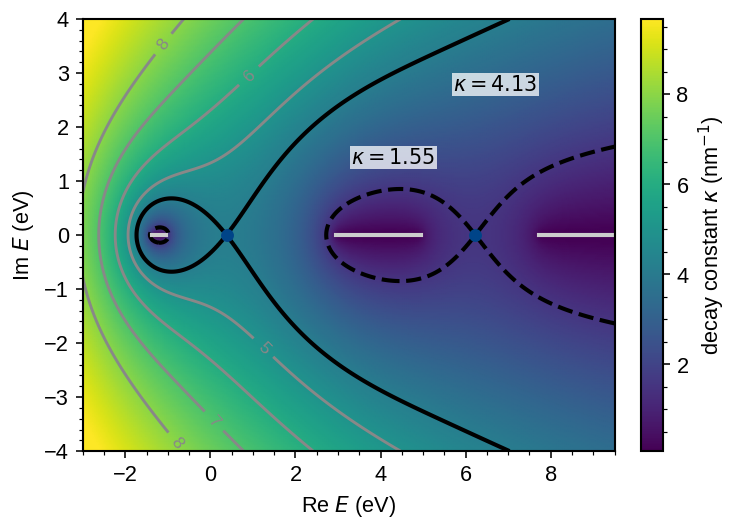

Along the real axis, the left blue point is a maximum of $\kappa$. Leave it vertically and the colour brightens: the same point is a minimum along $\mathrm{Im}\,E$. This had to happen. For an electron in this one-dimensional model potential of period $a=0.5$ nm, a Bloch wave gains a factor $\lambda=e^{ika}$ per cell, and $\kappa=|\ln|\lambda||/a$. Away from the bands (pale bars, $\kappa=0$), $\kappa$ is locally the real part of an analytic function of $E$, so its two second derivatives cancel:

$$\partial^2_{\mathrm{Re}E}\,\kappa=-\,\partial^2_{\mathrm{Im}E}\,\kappa .$$

A smooth peak inside a gap is therefore a saddle. The solid contour crosses itself there with slopes $\pm1$ in eV per eV; the crossing looks steeper only because the axes have different scales.

Now hold $\kappa$ fixed and increase $\mathrm{Re}\,k$, so that $E$ moves along a contour. Just below $\kappa=4.13$ nm$^{-1}$, a closed loop surrounds the lowest band, and $E$ returns after $2\pi/a$. Just above, the loop has opened, as the grey curve for 5 shows: starting at its leftmost point, the same advance carries $E$ past the gap, towards the higher bands. The saddle is thus a branch point of $E(k)$, where two bands become one function.